# Time-ordered and retarded cumulants: satellites, occupation numbers and the Compton profile

The occupation number $n_k$ is the probability that a plane-wave state of wave vector $\mathbf k$ and given spin is filled in the ground state. For free electrons it is a step at the Fermi wave number $k_F$. Interaction lifts some electrons out of the Fermi sphere, and they form a *correlation tail* at $k>k_F$.

A cumulant expansion writes a Green's function as the free function times an exponential, and fixes the exponent by first-order perturbation theory. We apply this construction to the time-ordered and to the retarded Green's function, show that the first loses the tail and the second keeps it, and convert both results into a Compton profile.

## 1. Premises and conventions

We set $\hbar=1$, write $\theta$ for the unit step, and use the Fourier transform $F(E)=\int dt\,e^{iEt}F(t)$. The results hold under four premises.

**Premise 1.** The electrons form a uniform, spin-unpolarised gas at zero temperature in a neutralising background. Their free energies are $\varepsilon_k=k^2/2m$, the Fermi energy is $\varepsilon_F$, and the free occupation is $f_k=\theta(k_F-k)$. We take $k\neq k_F$ and reach the Fermi surface as a limit.

**Premise 2.** The screened interaction is the bare Coulomb interaction $v_q$ plus the exchange of one boson, such as a plasmon, for each wave vector $\mathbf q$:

$$W_q(E)=v_q+g_q^2D_q(E),\qquad D_q(E)=\frac{2\omega_q}{E^2-\omega_q^2+i0}.\tag{1}$$

In the time domain $D_q(t)=-ie^{-i\omega_q|t|}$. The boson energy has a lower bound, $\omega_q\ge\omega_0>0$. Both $\omega_q$ and the coupling $g_q$ are isotropic, and $g_q$ falls fast enough for the integrals below to converge at large $q$.

**Premise 3.** The self-energy is $\Sigma=iG^0W$, the GW form with the free Green's function $G^0$. "Order" counts powers of $W$: both $v_q$ and $g_q^2$ are of first order, with $\omega_q$ held fixed.

**Premise 4.** In an exponentiated spectrum, the chemical potential $\mu$ is the energy $E_k$ of the main line (Section 4) at $k_F$, and $E_k-\mu$ has the sign of $k-k_F$. At zeroth order $\mu=\varepsilon_F$.

With $c_k$ the operator that removes an electron, the time-ordered and retarded functions are

$$G^T_k(t)=-i\langle T\,c_k(t)c_k^\dagger(0)\rangle,\qquad G^R_k(t)=-i\theta(t)\langle\{c_k(t),c_k^\dagger(0)\}\rangle.$$

The Lehmann representation expresses both through one spectral function $A_k(E)$, the distribution of energies at which an electron can be removed ($E<\mu$) or added ($E>\mu$):

$$\begin{aligned}G^R_k(t)&=-i\theta(t)\int_{-\infty}^{\infty}dE\,A_k(E)e^{-iEt},\\ G^T_k(t)&=-i\theta(t)\int_\mu^\infty dE\,A_k(E)e^{-iEt}+i\theta(-t)\int_{-\infty}^\mu dE\,A_k(E)e^{-iEt}.\end{aligned}\tag{2}$$

The retarded function carries the whole spectrum at positive times. The time-ordered function carries the addition part at positive times and the removal part at negative times. The occupation number is the total removal weight:

$$n_k=-iG^T_k(0^-)=\int_{-\infty}^{\mu}dE\,A_k(E).\tag{3}$$

For free electrons $A_k=\delta(E-\varepsilon_k)$, so that

$$G^{0R}_k(t)=-i\theta(t)e^{-i\varepsilon_kt},\qquad G^{0T}_k(t)=-ie^{-i\varepsilon_kt}\big[(1-f_k)\theta(t)-f_k\theta(-t)\big].\tag{4}$$

We measure energies from the free level, $x=E-\varepsilon_k$, and put $x_F=\varepsilon_F-\varepsilon_k$. Direct integration gives the two transform pairs needed below:

$$-i\theta(t)e^{-i(\varepsilon_k+\nu)t}\leftrightarrow\frac1{x-\nu+i0},\qquad i\theta(-t)e^{-i(\varepsilon_k+\nu)t}\leftrightarrow\frac1{x-\nu-i0}.\tag{5}$$

The sign of $i0$ therefore decides on which half of the time axis a pole appears. Differentiating (5) with respect to $\nu$ shows that a double pole brings an extra factor $-it$.

## 2. The two branches of the self-energy

The bare term of (1) gives the energy-independent exchange self-energy $\Sigma^{\rm ex}_k=-\int\frac{d^3q}{(2\pi)^3}v_qf_{\mathbf k-\mathbf q}$. The boson term is $i\int\frac{d^3q}{(2\pi)^3}g_q^2\,G^{0T}_{\mathbf k-\mathbf q}(t)D_q(t)$. Inserting (4), it becomes

$$\int\frac{d^3q}{(2\pi)^3}g_q^2\Big[-i\theta(t)(1-f_{\mathbf k-\mathbf q})e^{-i(\varepsilon_{\mathbf k-\mathbf q}+\omega_q)t}+i\theta(-t)f_{\mathbf k-\mathbf q}e^{-i(\varepsilon_{\mathbf k-\mathbf q}-\omega_q)t}\Big].$$

Transforming with (5) gives

$$\Sigma^T_k=\Sigma^{\rm ex}_k+\int d\nu\,\frac{\beta^<_k(\nu)}{x-\nu-i0}+\int d\nu\,\frac{\beta^>_k(\nu)}{x-\nu+i0},\tag{6}$$

with two non-negative functions,

$$\begin{aligned}\beta^<_k(\nu)&=\int\frac{d^3q}{(2\pi)^3}\,g_q^2\,f_{\mathbf k-\mathbf q}\,\delta(\nu+\varepsilon_k-\varepsilon_{\mathbf k-\mathbf q}+\omega_q),\\ \beta^>_k(\nu)&=\int\frac{d^3q}{(2\pi)^3}\,g_q^2\,(1-f_{\mathbf k-\mathbf q})\,\delta(\nu+\varepsilon_k-\varepsilon_{\mathbf k-\mathbf q}-\omega_q).\end{aligned}\tag{7}$$

The *hole branch* $\beta^<_k$ describes a hole plus a boson, and the *particle branch* $\beta^>_k$ an electron plus a boson. The retarded self-energy has the same weights with $+i0$ in both denominators. Hence their sum is

$$\beta_k(\nu)=\beta^<_k(\nu)+\beta^>_k(\nu)=-\frac1\pi\,\mathrm{Im}\,\Sigma^R_k(\varepsilon_k+\nu).$$

Filled states lie below $\varepsilon_F$, empty states lie above it, and $\omega_q\ge\omega_0$. The delta functions in (7) then imply

$$\beta^<_k(\nu)=0\ \text{ for }\nu>x_F-\omega_0,\qquad \beta^>_k(\nu)=0\ \text{ for }\nu<x_F+\omega_0.\tag{8}$$

A gap centred on $\nu=x_F$ separates the branches. To each branch we assign a dimensionless weight,

$$a_k^<=\int d\nu\,\frac{\beta^<_k(\nu)}{\nu^2},\qquad a_k^>=\int d\nu\,\frac{\beta^>_k(\nu)}{\nu^2}.\tag{9}$$

Call the hole branch the *own* branch of a state with $k<k_F$, and the particle branch the own branch of a state with $k>k_F$. The other one is the *opposite* branch. By (8) the opposite branch lies at $|\nu|>\omega_0$, so its weight is finite for every $k$.

In the *window* $|x_F|<\omega_0$, the hole branch lies at negative $\nu$ and the particle branch at positive $\nu$, both away from zero. There both weights are finite.

## 3. The Green's functions to first order

Dyson's equation gives the first-order correction $\delta G=(G^0)^2\Sigma$. The exchange term contributes $\Sigma^{\rm ex}_k/x^2$, which in time is $-i\Sigma^{\rm ex}_kt\,G^0_k(t)$. Each energy $\nu$ in (6) contributes a term that splits into partial fractions:

$$\frac1{x^2(x-\nu)}=\frac1{\nu^2}\,\frac1{x-\nu}-\frac1{\nu^2}\,\frac1x-\frac1\nu\,\frac1{x^2}.\tag{10}$$

If all poles carry the same sign of $i0$, the rules (5) turn (10) into $G^0_k(t)\,\varphi(\nu,t)$, where

$$\varphi(\nu,t)=\frac{e^{-i\nu t}+i\nu t-1}{\nu^2}.$$

This function vanishes at $t=0$. It tends to $-t^2/2$ as $\nu\to0$, so it is regular there.

**Retarded function.** All poles carry $+i0$, so both branches enter in the same way:

$$\delta G^R_k(t)=G^{0R}_k(t)\,C^R_k(t),\qquad C^R_k(t)=-i\Sigma^{\rm ex}_kt+\int d\nu\,\beta_k(\nu)\,\varphi(\nu,t).\tag{11}$$

**Time-ordered function.** The own branch has the same sign of $i0$ as $G^{0T}_k$ and again gives $\varphi$. The opposite branch has the other sign. The last two terms of (10) stay on the half-axis of $G^{0T}_k$ and give the factor $(i\nu t-1)/\nu^2$, while the first term moves to the other half-axis. We collect the terms that vanish at $t=0$ into

$$C^T_k(t)=-i\Sigma^{\rm ex}_kt+\int d\nu\,\beta^{\rm own}_k(\nu)\,\varphi(\nu,t)+it\int d\nu\,\frac{\beta^{\rm opp}_k(\nu)}{\nu}.\tag{12}$$

For $k>k_F$ the correction is then

$$\delta G^T_k=-ie^{-i\varepsilon_kt}\Big\{\theta(t)\big[C^T_k(t)-a^<_k\big]-\theta(-t)\int d\nu\,\frac{\beta^<_k(\nu)}{\nu^2}e^{-i\nu t}\Big\},\tag{13}$$

and for $k<k_F$ it is

$$\delta G^T_k=ie^{-i\varepsilon_kt}\Big\{\theta(-t)\big[C^T_k(t)-a^>_k\big]-\theta(t)\int d\nu\,\frac{\beta^>_k(\nu)}{\nu^2}e^{-i\nu t}\Big\}.\tag{14}$$

Adding (4) and letting $t\to0^-$ in (3) gives the first-order occupations:

$$n_k=a^<_k\quad(k>k_F),\qquad n_k=1-a^>_k\quad(k<k_F).\tag{15}$$

A cumulant form that is correct to first order has to reproduce (15). On each side of $k_F$, the departure from the step is the weight of the *opposite* branch.

## 4. How an exponent generates satellites

We now write $G=G^0e^C$, with $C=C^T_k$ or $C=C^R_k$. Inside the window the three terms of $\varphi$ can be integrated separately, and both exponents take the form

$$C(t)=-i(E_k-\varepsilon_k)t+\int d\nu\,w(\nu)\big(e^{-i\nu t}-1\big),\qquad E_k=\varepsilon_k+\Sigma^{\rm ex}_k-\int d\nu\,\frac{\beta_k(\nu)}{\nu}.$$

The energy $E_k$ is the same in both cases. The difference lies in $w$, which is $\beta_k^{\rm own}/\nu^2$ for $C^T_k$ and $\beta_k/\nu^2$ for $C^R_k$. With $a=\int w\,d\nu$, the exponential series gives

$$e^{-i\varepsilon_kt}e^{C(t)}=e^{-a}e^{-iE_kt}\sum_{l=0}^\infty\frac1{l!}\Big[\int d\nu\,w(\nu)e^{-i\nu t}\Big]^l.$$

A product in time is a convolution in energy. Comparison with (2) therefore identifies the spectrum

$$A_k(E)=e^{-a}\Big[\delta(E-E_k)+\sum_{l=1}^\infty\frac{w^{*l}(E-E_k)}{l!}\Big],\tag{16}$$

where $w^{*l}$ is the convolution of $l$ factors $w$. The first term is the main, or quasiparticle, line of weight $e^{-a}$. Term $l$ is the satellite with $l$ bosons. It has the Poisson weight $e^{-a}a^l/l!$ and is displaced from $E_k$ by a sum of $l$ energies $\nu$ drawn from $w$. The weights are non-negative and add up to one.

## 5. The one-branch time-ordered cumulant

The one-branch form is defined by

$$G^T_k(t)=G^{0T}_k(t)\,e^{C^T_k(t)}.\tag{17}$$

It keeps the own branch in full and uses the opposite branch to shift the main line.

**Satellites.** Take $k<k_F$ in the window. Then $w$ lies at negative $\nu$, and so does each of its convolutions. By Premise 4 the main line lies below $\mu$, so the whole spectrum (16) lies below $\mu$. For $k>k_F$ all signs are reversed and the whole spectrum lies above $\mu$. Each state has its satellites on one side of $\mu$.

**Occupations.** For $k>k_F$, the factor $G^{0T}_k$ vanishes at negative times, and (3) gives zero. For $k<k_F$, (3) gives $e^{C^T_k(0)}=1$. Thus, inside or outside the window,

$$n_k=\theta(k_F-k)\qquad\text{(one-branch form)}.\tag{18}$$

The occupations are those of free electrons at any coupling strength, although the spectrum has satellites.

No other finite exponent restores the tail. The term of (13) that produces it lives at $t<0$, where $G^{0T}_k$ is zero, so no multiple of $G^{0T}_k$ can contain it. Moving the constant $-a_k^>$ of (14) into the exponent would give $n_k=e^{-a^>_k}$ inside the Fermi sphere and leave $n_k=0$ outside. Electrons would then be missing from the total. Since the unexponentiated time-ordered function does give (15), the loss of the tail comes from the product form (17).

## 6. The retarded cumulant

The retarded form is

$$G^R_k(t)=G^{0R}_k(t)\,e^{C^R_k(t)}.\tag{19}$$

By (11), its expansion contains the complete first-order correction. Its $w$ includes both branches, so within the window (16) has satellites on both sides of the main line.

### Occupations to first order

Because $C^R_k(-t)$ is the complex conjugate of $C^R_k(t)$, the relation $A_k=-\mathrm{Im}\,G^R_k/\pi$ can be written as an integral over all times:

$$A_k(\varepsilon_k+x)=\frac1{2\pi}\int_{-\infty}^\infty dt\,e^{ixt}e^{C^R_k(t)}.$$

Expand $e^C\simeq1+C$. Under this integral $1$ becomes $\delta(x)$, $e^{-i\nu t}$ becomes $\delta(x-\nu)$, and $it$ becomes the derivative $\delta'(x)$. Therefore

$$A_k=\delta(x)-\Sigma^{\rm ex}_k\delta'(x)+\int d\nu\,\frac{\beta_k(\nu)}{\nu^2}\big[\delta(x-\nu)-\delta(x)+\nu\,\delta'(x)\big].$$

Equation (3) asks for the integral up to $x=\mu-\varepsilon_k$. The shift $\mu-\varepsilon_F$ is itself of first order, and the zeroth-order term $\delta(x)$ has no weight near $x_F\neq0$. To first order the upper limit is therefore $x_F$. The $\delta'$ terms integrate to $\delta(x_F)=0$, which leaves

$$n_k=\theta(x_F)+\int d\nu\,\frac{\beta_k(\nu)}{\nu^2}\big[\theta(x_F-\nu)-\theta(x_F)\big].$$

The bracket vanishes for $|\nu|<|x_F|$. The integrand is thus regular at $\nu=0$, and the result holds outside the window too. Taking the two signs of $x_F$ in turn, with $\mu=\varepsilon_F$ at this order,

$$\boxed{\;n_k=\int_{-\infty}^{\mu-\varepsilon_k}d\nu\,\frac{\beta_k(\nu)}{\nu^2}\quad(k>k_F),\qquad n_k=1-\int_{\mu-\varepsilon_k}^{\infty}d\nu\,\frac{\beta_k(\nu)}{\nu^2}\quad(k<k_F).\;}\tag{20}$$

By (8), the limit $\mu-\varepsilon_k$ falls in the gap between the branches. The two integrals are therefore $a^<_k$ and $a^>_k$, and (20) agrees with (15). The correlation tail is the weight of the satellite that a state above the Fermi surface has below $\mu$.

### Conservation of the electron number

From (7) and (9), with $\mathbf k'=\mathbf k-\mathbf q$, the density per spin gained outside the Fermi sphere is

$$\int\frac{d^3k}{(2\pi)^3}(1-f_k)\,a^<_k=\int\frac{d^3k\,d^3k'}{(2\pi)^6}\,\frac{g_q^2\,(1-f_k)f_{k'}}{(\varepsilon_k-\varepsilon_{k'}+\omega_q)^2}.$$

The density lost inside is

$$\int\frac{d^3k}{(2\pi)^3}f_k\,a^>_k=\int\frac{d^3k\,d^3k'}{(2\pi)^6}\,\frac{g_q^2\,f_k(1-f_{k'})}{(\varepsilon_{k'}-\varepsilon_k+\omega_q)^2}.$$

Exchanging $\mathbf k$ and $\mathbf k'$ turns one into the other. Equation (20) therefore conserves the number of electrons.

### The tail with the full exponential

In the window, split $w$ in (16) into its two branches. The term with $l$ hole-branch factors and $l'$ particle-branch factors has the weight

$$e^{-a^<_k-a^>_k}\,\frac{(a^<_k)^l\,(a^>_k)^{l'}}{l!\,l'!}.$$

Take $k>k_F$ with $E_k-\mu<\omega_0$. Terms with $l=0$ lie above $\mu$, and their total weight is $e^{-a^<_k}$. Terms with $l\ge1$ and $l'=0$ lie at least $\omega_0$ below $E_k$, hence below $\mu$, and their total weight is $e^{-a^>_k}(1-e^{-a^<_k})$. The mixed terms can fall on either side. It follows that

$$e^{-a^>_k}\big(1-e^{-a^<_k}\big)\le n_k\le1-e^{-a^<_k}.\tag{21}$$

The lower bound is positive whenever $a^<_k>0$, so the tail survives exponentiation. Both bounds reduce to $a^<_k$ at first order.

Suppose further that $w$ is an integrable function that changes continuously with $k$. The satellite weight below $\mu$ is then continuous at $k_F$, while the main line crosses $\mu$ there. The jump of $n_k$ is the weight of that line:

$$Z=\exp\big(-a^<_{k_F}-a^>_{k_F}\big).\tag{22}$$

Its first-order expansion, $1-a^<_{k_F}-a^>_{k_F}$, is the jump given by (20).

## 7. From occupations to the Compton profile

In the impulse approximation, which we adopt, the Compton profile $J(p)$ of inelastic X-ray scattering is the distribution of the electron momentum component $p$ along the scattering vector. Normalised to one electron, it is

$$J(p)=\frac{3}{4\pi k_F^3}\int d^3k\,n_k\,\delta(k_z-p)=\frac{3}{2k_F^3}\int_{|p|}^\infty dk\,k\,n_k.$$

The second form follows because a ring in the plane $k_z=p$ has the area $2\pi k\,dk$. With $y=k/k_F$, $s=|p|/k_F$ and $j=k_FJ$,

$$j(s)=\frac32\int_s^\infty dy\,y\,n(y),\qquad \frac{dj}{ds}=-\frac32\,s\,n(s).\tag{23}$$

The one-branch occupations (18) give the parabola $j=\tfrac34(1-s^2)$ for $s<1$, and zero beyond. Any weight at $s>1$ comes from the correlation tail. The slope changes at $s=1$ by $\tfrac32$ times the jump of $n_k$.

## 8. Numerical illustration: a model for the Compton profile of sodium

We represent the valence electrons of sodium by an electron gas with the free-electron mass and an assumed density parameter $r_s=$ 4. Here $r_sa_0$ is the radius of the sphere that holds one electron, and $a_0$ is the Bohr radius. All numbers below belong to this model.

The Fermi wave number is $k_F=(9\pi/4)^{1/3}/(r_sa_0)$ and the density is $\rho=k_F^3/3\pi^2$. The Coulomb interaction is $v_q=4\pi/(ma_0q^2)$, and the plasma energy obeys $\omega_p^2=4\pi\rho/(m^2a_0)$. This gives $k_F=$ 9.07 nm⁻¹, $\varepsilon_F=$ 3.13 eV and $\omega_p=$ 5.89 eV.

For the screening we assume a single plasmon pole with a quadratic dispersion:

$$W_q=v_q\Big[1+\frac{\omega_p^2}{E^2-\omega_q^2}\Big],\qquad \omega_q=\omega_p+\frac{q^2}{2m}.$$

Comparison with (1) gives $g_q^2=v_q\omega_p^2/2\omega_q$ and $\omega_0=\omega_p$.

### Reduction to one integral

Introduce $z=q/k_F$, $u=|\mathbf k-\mathbf q|^2/k_F^2$ and $\Omega=\omega_q/\varepsilon_F=\Omega_p+z^2$, where $\Omega_p^2=16/(3\pi k_Fa_0)$. Replacing the polar angle of $\mathbf q$ by $u$ gives $d^3q/(2\pi)^3=k_F^3\,z\,dz\,du/(8\pi^2y)$, with $(y-z)^2\le u\le(y+z)^2$. Then

$$\frac{d^3q}{(2\pi)^3}\,\frac{g_q^2}{\varepsilon_F^2}=\frac Ky\,\frac{dz\,du}{z\,\Omega},\qquad K=\frac{\Omega_p^2}{2\pi k_Fa_0}=\frac{3\Omega_p^4}{32}.$$

In the model $\Omega_p=$ 1.88 and $K=$ 1.17.

For $y>1$ the hole branch requires $u<1$, which confines $z$ to the range from $y-1$ to $y+1$. Integrating $(y^2-u+\Omega)^{-2}$ over $u$ from $(y-z)^2$ to $1$ gives

$$a^<(y)=\frac Ky\int_{y-1}^{y+1}\frac{dz}{z\,\Omega}\Big[\frac1{\Omega+y^2-1}-\frac1{\Omega_p+2yz}\Big].\tag{24}$$

For $y<1$ the particle branch requires $u>1$, so $z>1-y$. Integrating $(u-y^2+\Omega)^{-2}$ from $u_1=\max[1,(y-z)^2]$ to $(y+z)^2$ gives

$$a^>(y)=\frac Ky\int_{1-y}^{\infty}\frac{dz}{z\,\Omega}\Big[\frac1{\Omega+u_1-y^2}-\frac1{\Omega+z^2+2yz}\Big].\tag{25}$$

As $y\to0$, (25) tends to $K\int_1^\infty dz\,\frac{4}{\Omega(\Omega+z^2)^2}$.

At large $y$, the bracket in (24) tends to $[1-(y-z)^2]/4y^4$ and $z\Omega$ tends to $y^3$. The first-order tail therefore falls as $n\simeq K/(3y^8)$, and the integral (23) converges.

### Results

The table compares the one-branch result (18) with the first-order retarded result (20), evaluated from (24) and (25). The profiles follow from (23).

| $y$ or $s$ | $n$, one branch | $n$, retarded, first order | $j$, one branch | $j$, retarded, first order |
|---|---|---|---|---|
| 0 | 1 | 0.959 | 0.750 | 0.721 |
| 1/2 | 1 | 0.941 | 0.5625 | 0.5430 |
| 1, from below | 1 | 0.764 | 0 | 0.0464 |
| 1, from above | 0 | 0.166 | 0 | 0.0464 |
| 5/4 | 0 | 0.0327 | 0 | 0.0156 |
| 3/2 | 0 | 0.0095 | 0 | 0.0062 |

At first order, the fraction of electrons outside the Fermi sphere is $3\int_1^\infty y^2a^<\,dy=$ 11.6 %. The fraction missing inside, computed separately as $3\int_0^1y^2a^>\,dy$, is 11.6 %, as number conservation requires. This transfer lowers the peak of the profile by 3.8 % and puts weight beyond $p=k_F$, where the one-branch profile is zero.

The plot below shows the occupations behind these profiles, $n_k$ against $y=k/k_F$ at $r_s=$ 4, for the one-branch form (18) and the first-order retarded form (20). The one-branch form keeps the free-electron step. The retarded occupation falls from 0.959 at the centre of the Fermi sphere to 0.764 just inside its surface, jumps to 0.166, and continues outside as a rapidly decaying correlation tail.

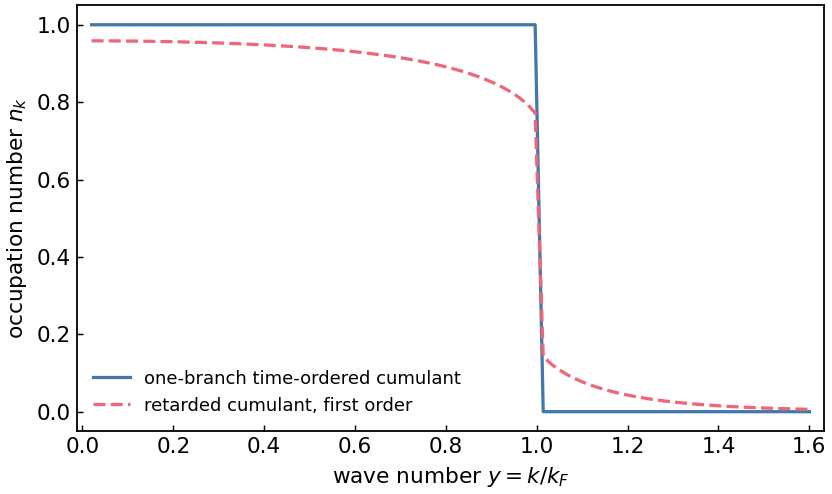

At the Fermi surface the branch weights are $a^<_{k_F}=$ 0.166 and $a^>_{k_F}=$ 0.236. With the full exponential, (21) places the occupation just outside the Fermi sphere between 0.121 and 0.153. The higher orders of the retarded cumulant thus reduce the tail there from its first-order value of 0.166, without removing it.

The jump of $n_k$ is 1 for the one-branch form, 0.599 for the retarded form at first order, and $Z=$ 0.669 for the full retarded exponential (22). By (23), the slope of the model's Compton profile $j(s)$ changes at the Fermi momentum by $3/2$, 0.898 and 1.00 in these three cases.